\section*{When the back face also carries a magnetic field}

For a metal plate of thickness $t$ and conductivity $\sigma$, with magnetic field on its front face alone, the surface impedance is
\begin{equation}
Z_s=\frac{1+j}{\sigma\delta}\coth\frac{(1+j)t}{\delta},\qquad
\delta=\sqrt{\frac{2}{\omega\mu_0\sigma}} .
\end{equation}
The assumption examined here is the zero field on the back face.

\subsection*{Where it enters}

Let $z$ run from the front face ($z=0$) to the back ($z=t$), with $E$ along $x$, $H$ along $y$ and phasors varying in time $\tau$ as $e^{j\omega\tau}$. Take a uniform plate with permeability $\mu_0$, local Ohm's law, fields that depend on $z$ alone, and no displacement current. Then
\begin{equation}
-\frac{dH}{dz}=\sigma E,\qquad \frac{dE}{dz}=-j\omega\mu_0H
\quad\Rightarrow\quad \frac{d^2H}{dz^2}=k^2H,\qquad k=\frac{1+j}{\delta}.
\end{equation}

\textbf{Predict:} how many boundary values does this equation need?

Two. The formula for $Z_s$ uses $H(t)=0$ as the second. Now let the plate carry current $K$ per unit width between two return planes, with zero field beyond them. The plane facing the back takes a real fraction $p$ of the return current, and the front plane takes the rest. Amp\`ere's law gives
\begin{equation}
H(0)=(1-p)K,\qquad H(t)=-pK .
\end{equation}

\subsection*{The correction}

Solving for $H$ and differentiating gives the face fields
\begin{align}
E(0)&=\frac{kK}{\sigma}\left[(1-p)\coth kt+\frac{p}{\sinh kt}\right],\\
E(t)&=\frac{kK}{\sigma}\left[\frac{1-p}{\sinh kt}+p\coth kt\right].
\end{align}

\textbf{Predict:} power can now cross both faces. Which impedance accounts for all of it?

Divide the total inward complex power by $|K|^2/2$:
\begin{equation}
Z=\frac{E(0)H^*(0)-E(t)H^*(t)}{|K|^2}
=Z_s-2p(1-p)\frac{k}{\sigma}\tanh\frac{kt}{2},
\end{equation}
where $\coth x-1/\sinh x=\tanh(x/2)$ was used. At $p=0$ this is $Z_s$. With $a=t/\delta$ and $Z=R+j\omega L$, the terms of first order in $p$ are
\begin{align}
\Delta R&=-\frac{2p}{\sigma\delta}\,\frac{\sinh a-\sin a}{\cosh a+\cos a},\\
\Delta L&=-\frac{2p}{\omega\sigma\delta}\,\frac{\sinh a+\sin a}{\cosh a+\cos a}.
\end{align}

\textbf{Predict:} what happens to the thin-plate inductance $\mu_0t/3$?

For $a\ll1$, expansion to first order in $p$ gives
\begin{equation}
R\approx\frac{1}{\sigma t}\left[1+\left(\frac{4}{45}-\frac p3\right)a^4\right],\qquad
L\approx\mu_0t\left(\frac13-p\right).
\end{equation}

\subsection*{Size in a thick top metal}

Model an aluminium top metal as a plate with $t=3$~$\mu$m at 5~GHz, with assumed resistivity $1/\sigma=30$~$\Omega\,$nm and assumed back fraction $p=0.1$. Then $\delta=1.23$~$\mu$m and $a=2.43$. Since $a>1$, use the hyperbolic formulas. The one-sided values are
\begin{align}
R_s&=\frac{1}{\sigma\delta}\,\frac{\sinh2a+\sin2a}{\cosh2a-\cos2a},\\
L_s&=\frac{1}{\omega\sigma\delta}\,\frac{\sinh2a-\sin2a}{\cosh2a-\cos2a}.
\end{align}
Here $R_s=0.0240$~$\Omega$ per square.

\textbf{Predict:} does sharing the return current raise or lower the resistance?

It lowers it. The first-order correction reduces $R$ by 20.4\% and the internal inductance $L$ by 24.9\%. Keeping the $p^2$ term multiplies both corrections by $1-p$, so the reductions become 18.3\% and 22.4\%. These percentages belong to the model with its assumed resistivity and current split.

In a thin plate, sharing the return current lowers $L$ but hardly changes $R$. The curves give both reductions, with the $p^2$ term kept, against thickness $t$ at a fixed frequency of 5 GHz, $1/\sigma=30$ $\Omega\,$nm and $p=0.1$. Once $t$ is several times $\delta$, the two reductions nearly coincide.

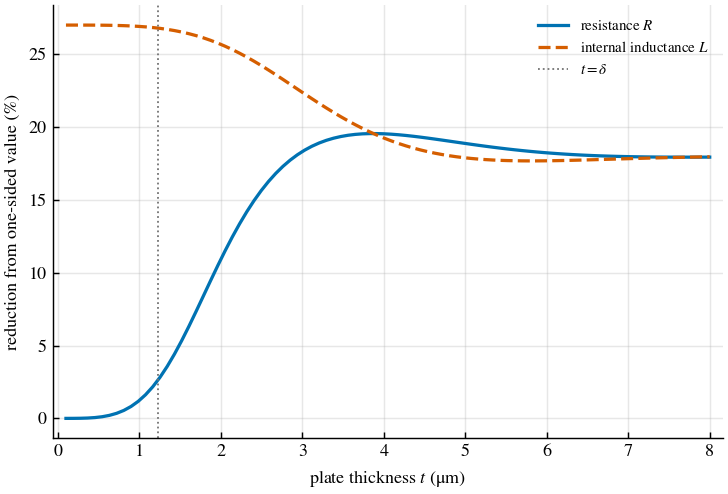

